# Appendix A. Acoustoelectric velocity shift and attenuation by a conducting sheet: a worked problem

## A.1 Statement

A surface acoustic wave runs along a delay line on a piezoelectric substrate and passes under a conducting sheet. The sheet covers the full width of the beam and has vacuum above it. Sheet and substrate form a model of graphene on lithium niobate. Their material parameters are assumed round values, so the results belong to the model and not to either material.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Wave velocity on the free surface | $v_0$ | 4000 m/s | assumed |
| Electromechanical coupling coefficient | $K^2$ | 0.05 | assumed |
| Relative permittivity of the substrate | $\varepsilon_p/\varepsilon_0$ | 50 | assumed |
| Carrier mobility in the sheet | $\mu$ | 1000 cm²/(V s) | assumed |
| Frequency | $f$ | 200 MHz | given |
| Length of the sheet | $L$ | 500 µm | given |
| Carrier density, state A | $n_A$ | 10¹² cm⁻² | given |
| Carrier density, state B | $n_B$ | 10¹¹ cm⁻² | given |

The coupling coefficient is defined through the velocity $v_m$ of the wave on an electrically shorted surface:

$$\frac{K^2}{2}=\frac{v_0-v_m}{v_0}\equiv\delta . \tag{A1}$$

The premises, which also fix the range of validity, are the following.

1. The substrate fills the half-space $z<0$ and is linear, lossless and insulating. The wave is plane and travels along $y$. Its electric field is quasi-static and derives from a potential.
2. The mechanical motion is that of a single surface mode. With the amplitude of this mode held at zero, the substrate responds as an isotropic dielectric of constant permittivity $\varepsilon_p$.
3. The sheet lies at $z=0$ and has no thickness, mass or stiffness. It carries a drift current per unit width $j=\sigma E_y$, with no diffusion term. The sheet conductance $\sigma=en\mu$, where $e$ is the elementary charge, is real and independent of frequency and wavenumber.
4. The wave under the sheet is that of an infinite sheet, and reflections at the two edges are left out.
5. The coupling is weak, $K^2\ll1$. Results are taken to first order in $K^2$, except in the comparison of part (e).

**Tasks.**

(a) Derive the phase velocity $v$ and the amplitude attenuation coefficient $\Gamma$ as functions of $\sigma$.

(b) Evaluate both in states A and B, together with the loss and the phase lag that the sheet adds to the line.

(c) Find the largest attenuation and the carrier density at which it occurs.

(d) In a third state the sheet adds a loss of 5 dB, a made-up reading. Find the conductances compatible with it and show how the phase distinguishes them.

(e) Check the attenuation against the Joule heat in the sheet, and compare the first-order results with the solution of the unexpanded dispersion relation.

## A.2 Solution

### (a) Dispersion relation and its weak-coupling root

SI units are used. Each field is the real part of a complex amplitude times $\exp[i(qy-\omega t)]$, with $\omega=2\pi f$ real and

$$q=k+i\Gamma .$$

The amplitude therefore decays as $e^{-\Gamma y}$ and the power as $e^{-2\Gamma y}$. The phase velocity is $v=\omega/k$, the complex velocity is $c=\omega/q$, and the free-surface wavenumber is $k_0=\omega/v_0$.

**Response of the substrate.** Take $q$ real and positive at first. Let $\phi$ be the amplitude of the surface potential, $\rho$ that of the free charge per unit area at $z=0$, and $u$ the displacement amplitude of the mode.

For $u=0$, Laplace's equation gives the potential $\phi\,e^{-q|z|}$ on both sides of the surface. By Gauss's law the jump of the normal electric displacement equals the free charge, so that $\rho=q\varepsilon\phi$ with

$$\varepsilon=\varepsilon_0+\varepsilon_p .$$

For $\phi=0$ the surface is shorted, and the mode is an oscillator of angular frequency $v_mq$ and effective mass $m$ per unit area. Piezoelectricity adds a force per unit area proportional to $\phi$ and a charge per unit area proportional to $u$:

$$m\,(v_m^2q^2-\omega^2)\,u=\theta\phi ,\qquad \rho=q\varepsilon\phi+\theta u . \tag{A2}$$

The same coefficient $\theta$, in C/m³, enters both equations because both coupling terms derive from one term in the energy of a lossless medium. The phase of $u$ is chosen to make $\theta$ real. Eliminating $u$ gives

$$\rho=q\varepsilon\phi\left[1+\frac{\theta^2/(m\varepsilon q^3)}{v_m^2-c^2}\right]. \tag{A3}$$

A half-space has no length of its own. The depth of the mode, and with it $m$, therefore scales as $1/q$, while $\theta$ scales as the strain per unit displacement, that is, as $q$. The combination $\theta^2/(m\varepsilon q^3)$, in m²/s², is thus independent of $q$.

On the free surface $\rho=0$ with $\phi\neq0$, so the bracket in (A3) vanishes at $c=v_0$. This fixes

$$\frac{\theta^2}{m\varepsilon q^3}=v_0^2-v_m^2 , \tag{A4}$$

and (A3) becomes

$$\rho=q\varepsilon\phi\,\frac{c^2-v_0^2}{c^2-v_m^2}. \tag{A5}$$

This expression is analytic in $q$ apart from its poles. It is continued to complex $q$ with positive real part, for which the potential still decays away from the surface.

**Response of the sheet.** The tangential field is $E_y=-iq\phi$, so the current is $j=-iq\sigma\phi$. Charge conservation, $\partial\rho/\partial t+\partial j/\partial y=0$, reads $-i\omega\rho+q^2\sigma\phi=0$, or

$$\rho=-i\,\frac{q\sigma}{c}\,\phi . \tag{A6}$$

**Matching.** The charges in (A5) and (A6) are the same charge. Define

$$\sigma_m=v_0(\varepsilon_0+\varepsilon_p),\qquad x=\frac{\sigma}{\sigma_m},\qquad w=\frac{c}{v_0}=\frac{k_0}{q}. \tag{A7}$$

Equating the two expressions and using $v_m=v_0(1-\delta)$ gives the dispersion relation

$$w\,(w^2-1)+ix\left[w^2-(1-\delta)^2\right]=0 . \tag{A8}$$

At $\delta=0$ it factorises as $(w^2-1)(w+ix)=0$. The root $w=1$ is the forward acoustic wave. The root $w=-ix$ describes, at a real wavenumber $k_0$, a charge pattern that decays in the time $\tau=\varepsilon/(k_0\sigma)$. Hence $x=1/(\omega\tau)$ is the ratio of the charge relaxation rate to the angular frequency of the wave.

**Weak coupling.** The root $w=1$ is simple for every $x\ge0$ and can be expanded as $w=1+\delta\,w_1+O(\delta^2)$. The terms of first order in (A8) are

$$2w_1+2ix\,(w_1+1)=0,\qquad\text{so}\qquad w_1=-\frac{ix}{1+ix}=-\frac{x^2+ix}{1+x^2}.$$

To the same order the complex wavenumber is

$$q=\frac{k_0}{w}=k_0\left[1+\delta\,\frac{x^2+ix}{1+x^2}\right]. \tag{A9}$$

Its real part gives $v=v_0[1-\delta x^2/(1+x^2)]$, and its imaginary part is $\Gamma$. Subtracting $v_m=v_0(1-\delta)$ from $v$ and setting $\delta=K^2/2$ yields

$$\boxed{\;\frac{v-v_m}{v_0}=\frac{K^2}{2}\,\frac{1}{1+x^2},\qquad \Gamma=k_0\,\frac{K^2}{2}\,\frac{x}{1+x^2}\;} \tag{A10}$$

Replacing $v_0$ by $v$, or $k_0$ by $k$, in (A10) or in $\sigma_m$ changes these results at second order in $K^2$.

The velocity falls monotonically from $v_0$ at $x=0$ to $v_m$ as $x\to\infty$, and the attenuation vanishes in both limits. Since $\sigma_m$ does not contain the frequency, $v$ is independent of $f$ and $\Gamma$ is proportional to $f$.

### (b) States A and B

With $\varepsilon_0$ = 8.85 pF/m, the summed permittivity is $\varepsilon$ = 452 pF/m. Since 1 F/s = 1 S, the characteristic conductance is

$\sigma_m$ = (4000 m/s) × (452 pF/m) = 1.81 µS.

From (A1), $\delta$ = 0.0250 and $v_m$ = 3900 m/s, so the velocity can change by $v_0-v_m$ = 100 m/s in all. The wavelength on the free surface is $\lambda_0=v_0/f$ = 20 µm, and $k_0=2\pi/\lambda_0$ = 314 mm⁻¹. The prefactor of the attenuation is $k_0K^2/2$ = 7.85 mm⁻¹.

Relative to the bare line, the sheet multiplies the transmitted amplitude by $e^{-\Gamma L}e^{i\Phi}$, where $\Phi=(k-k_0)L$ is the phase lag. By (A9), the loss $\Lambda$ in decibels and the lag in radians are

$$\Lambda=\frac{20}{\ln10}\,\Gamma L,\qquad \Phi=\Phi_\infty\frac{x^2}{1+x^2},\qquad \Phi_\infty=k_0L\,\frac{K^2}{2}. \tag{A11}$$

Here $\Phi_\infty$ = (7.85 mm⁻¹) × (0.500 mm) = 3.93 rad is the lag of a shorted surface.

In state A the sheet conductance is

$\sigma$ = (1.60 × 10⁻¹⁹ C) × (10¹² cm⁻²) × (1000 cm²/(V s)) = 160 µS,

so that $x$ = (160 µS)/(1.81 µS) = 88.7. Equation (A10) then gives

$v-v_m$ = (100 m/s) × 1.27 × 10⁻⁴ = 0.0127 m/s,

$\Gamma$ = (7.85 mm⁻¹) × 0.0113 = 0.0885 mm⁻¹.

State B follows in the same way. The table also lists the state $x=1$, which part (c) identifies as the attenuation peak.

| Quantity | State A | State B | $x=1$ |
|---|---|---|---|
| $\sigma$ (µS) | 160 | 16.0 | 1.81 |
| $x$ | 88.7 | 8.87 | 1 |
| $v-v_m$ (m/s) | 0.0127 | 1.26 | 50 |
| $\Gamma$ (mm⁻¹) | 0.0885 | 0.874 | 3.93 |
| $\Lambda$ (dB) | 0.384 | 3.80 | 17.1 |
| $\Phi$ (rad) | 3.93 | 3.88 | 1.96 |

Both states have $x>1$, so their velocities lie closer to $v_m$ than to $v_0$. For $x\gg1$, (A10) reduces to $\Gamma\propto1/\sigma$ and $v-v_m\propto1/\sigma^2$. In going from A to B the density falls by a factor of 10, the attenuation rises by a factor of 9.88, and $v-v_m$ rises by a factor of 98.8.

### (c) The attenuation peak

The derivative

$$\frac{d}{dx}\,\frac{x}{1+x^2}=\frac{1-x^2}{(1+x^2)^2}$$

is positive for $x<1$ and negative for $x>1$. The attenuation is therefore largest at $\sigma=\sigma_m$, where

$$\Gamma_{\max}=\frac{k_0K^2}{4},\qquad v=\frac{v_0+v_m}{2}. \tag{A12}$$

For the model, $\Gamma_{\max}$ = 3.93 mm⁻¹, and the loss over the sheet is $\Lambda_{\max}$ = 17.1 dB. The peak attenuation per wavelength, $\Gamma_{\max}\lambda_0=\pi K^2/2$ = 0.0785, is fixed by the coupling coefficient. With the assumed constant mobility the peak occurs at the density

$n=\sigma_m/(e\mu)$ = 1.13 × 10¹⁰ cm⁻².

If the line serves as a sensor of conductance, its responses to a fractional change of $\sigma$ follow from (A10) and (A11):

$$\frac{d(\Gamma L)}{d\ln\sigma}=\Phi_\infty\frac{x\,(1-x^2)}{(1+x^2)^2},\qquad \frac{d\Phi}{d\ln\sigma}=\Phi_\infty\frac{2x^2}{(1+x^2)^2}. \tag{A13}$$

At $x=1$ the loss is stationary, while the phase response takes its largest value, $\Phi_\infty/2$ = 1.96 rad. In state A the phase response is 9.98 × 10⁻⁴ rad.

### (d) Conductance from a loss reading

Dividing $\Gamma$ by $\Gamma_{\max}$ gives

$$r\equiv\frac{\Lambda}{\Lambda_{\max}}=\frac{2x}{1+x^2}.$$

For $0<r<1$ this quadratic equation in $x$ has two positive roots,

$$x_\pm=\frac{1\pm\sqrt{1-r^2}}{r},\qquad x_+x_-=1 . \tag{A14}$$

The reading gives $r$ = (5 dB)/(17.1 dB) = 0.293, and the two solutions are as follows.

| Branch | $x$ | $\sigma$ (µS) | $n$ (cm⁻²) | $\Phi$ (rad) |
|---|---|---|---|---|
| $x_+$ | 6.67 | 12.1 | 7.52 × 10¹⁰ | 3.84 |
| $x_-$ | 0.150 | 0.271 | 1.69 × 10⁹ | 0.0863 |

The loss is the same on both branches because $x/(1+x^2)$ is unchanged by $x\to1/x$. The phase lag increases monotonically with $x$ and separates them. Since $\Phi_\infty<2\pi$ for this line, a phase known modulo $2\pi$ is sufficient.

The loss peak is symmetric on a logarithmic axis of conductance, as the plot of the first-order $\Lambda/\Lambda_{\max}$ and $\Phi/\Phi_\infty$ against $\sigma$ at fixed $\sigma_m$ = 1.81 µS shows. The level of the reading, $r$ = 0.293, cuts it once on each side of $\sigma_m$, at 0.271 µS and 12.1 µS. The phase lag instead rises in a single step, and $\Phi/\Phi_\infty$ is 0.0220 at the first crossing and 0.978 at the second.

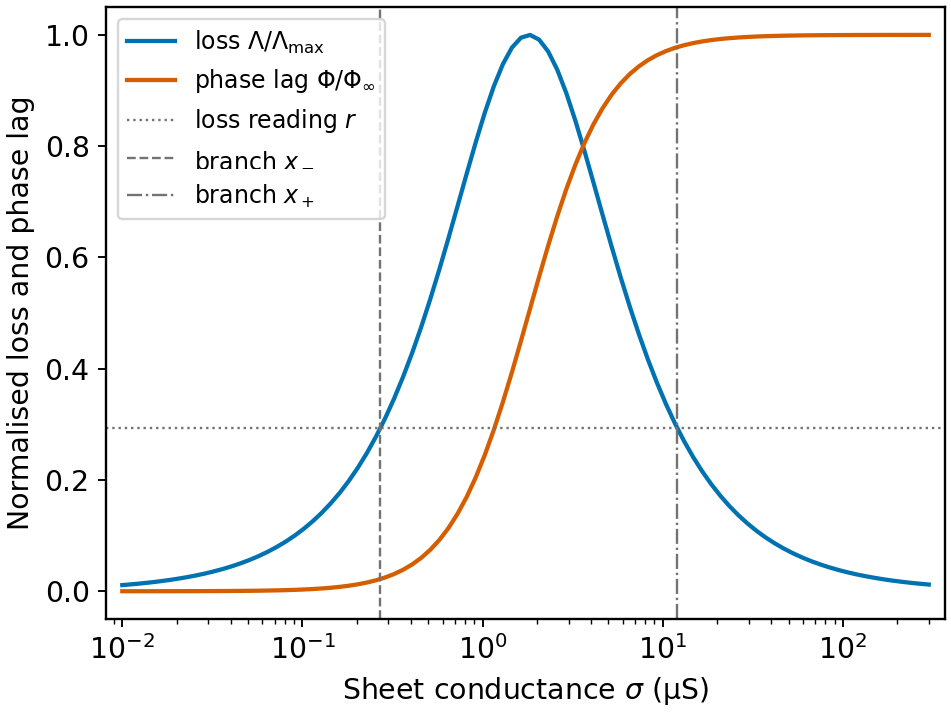

The ratio of the lag in (A11) to $\Gamma L$ from (A10) is $x$. Loss and phase together thus give the conductance directly:

$$\sigma=\sigma_m\,\frac{\Phi}{\Gamma L}. \tag{A15}$$

The coupling coefficient cancels from this ratio.

### (e) Two checks

**Energy balance.** Combining the second equation of (A2) with (A6), and setting $q=k_0$ and $c=v_0$ at lowest order, gives the surface potential

$$\phi=-\frac{\theta u}{k_0\varepsilon\,(1+ix)} .$$

The sheet thus reduces the magnitude of the free-surface potential by the factor $(1+x^2)^{-1/2}$. The Joule heat per unit area, averaged over a cycle, is

$$Q=\tfrac12\,\sigma k_0^2|\phi|^2=\frac{\sigma\theta^2|u|^2}{2\varepsilon^2(1+x^2)} .$$

At lowest order the wave stores the energy $W=\tfrac12m\omega^2|u|^2$ per unit area, twice its mean kinetic energy. The uncoupled mode has no dispersion and carries this energy at the velocity $v_0$. The power per unit width, $v_0W$, decays at the rate $2\Gamma$ per unit length, so $2\Gamma v_0W=Q$.

To first order, (A4) gives $\theta^2=m\varepsilon k_0^3v_0^2K^2$. With $\omega=k_0v_0$,

$$\Gamma=\frac{Q}{2v_0W}=\frac{k_0K^2}{2}\,\frac{\sigma}{\varepsilon v_0}\,\frac{1}{1+x^2},$$

which is the attenuation in (A10). At fixed $|u|$, the heat grows as $\sigma$ for $x\ll1$, where the field is unscreened. It falls as $1/\sigma$ for $x\gg1$, where the field falls as $1/\sigma$.

**Unexpanded dispersion relation.** Put $w=a-ib$ in (A8), with $a>0$ and $b$ real. The real part gives the first of the following equations, and inserting it into the imaginary part gives the second:

$$a^2=1-2xb+3b^2,\qquad 2b\left[1+(x-2b)^2\right]=x\left[1-(1-\delta)^2\right]. \tag{A16}$$

The left side of the second equation has the derivative $2(x-4b)^2+2(1-4b^2)$ with respect to $b$, which is positive for $0\le b<1/2$. That interval therefore holds at most one root. This root tends to zero with $\delta$ and is the acoustic one. From $q=k_0/w$,

$$v=v_0\,\frac{a^2+b^2}{a},\qquad \Gamma=k_0\,\frac{b}{a^2+b^2}. \tag{A17}$$

Solving (A16) numerically gives the values below. Each deviation is the unexpanded value divided by the first-order value of part (b), minus one.

| Quantity | State A | State B | $x=1$ |
|---|---|---|---|
| $v-v_m$ (m/s) | 0.0124 | 1.23 | 50.7 |
| Deviation (%) | −2.47 | −2.32 | 1.32 |
| $\Gamma$ (mm⁻¹) | 0.0920 | 0.909 | 4.08 |
| Deviation (%) | 3.88 | 3.94 | 3.84 |

In all three states the unexpanded attenuation exceeds the first-order value, and every deviation in the table is smaller in magnitude than $K^2$ = 5.0 %.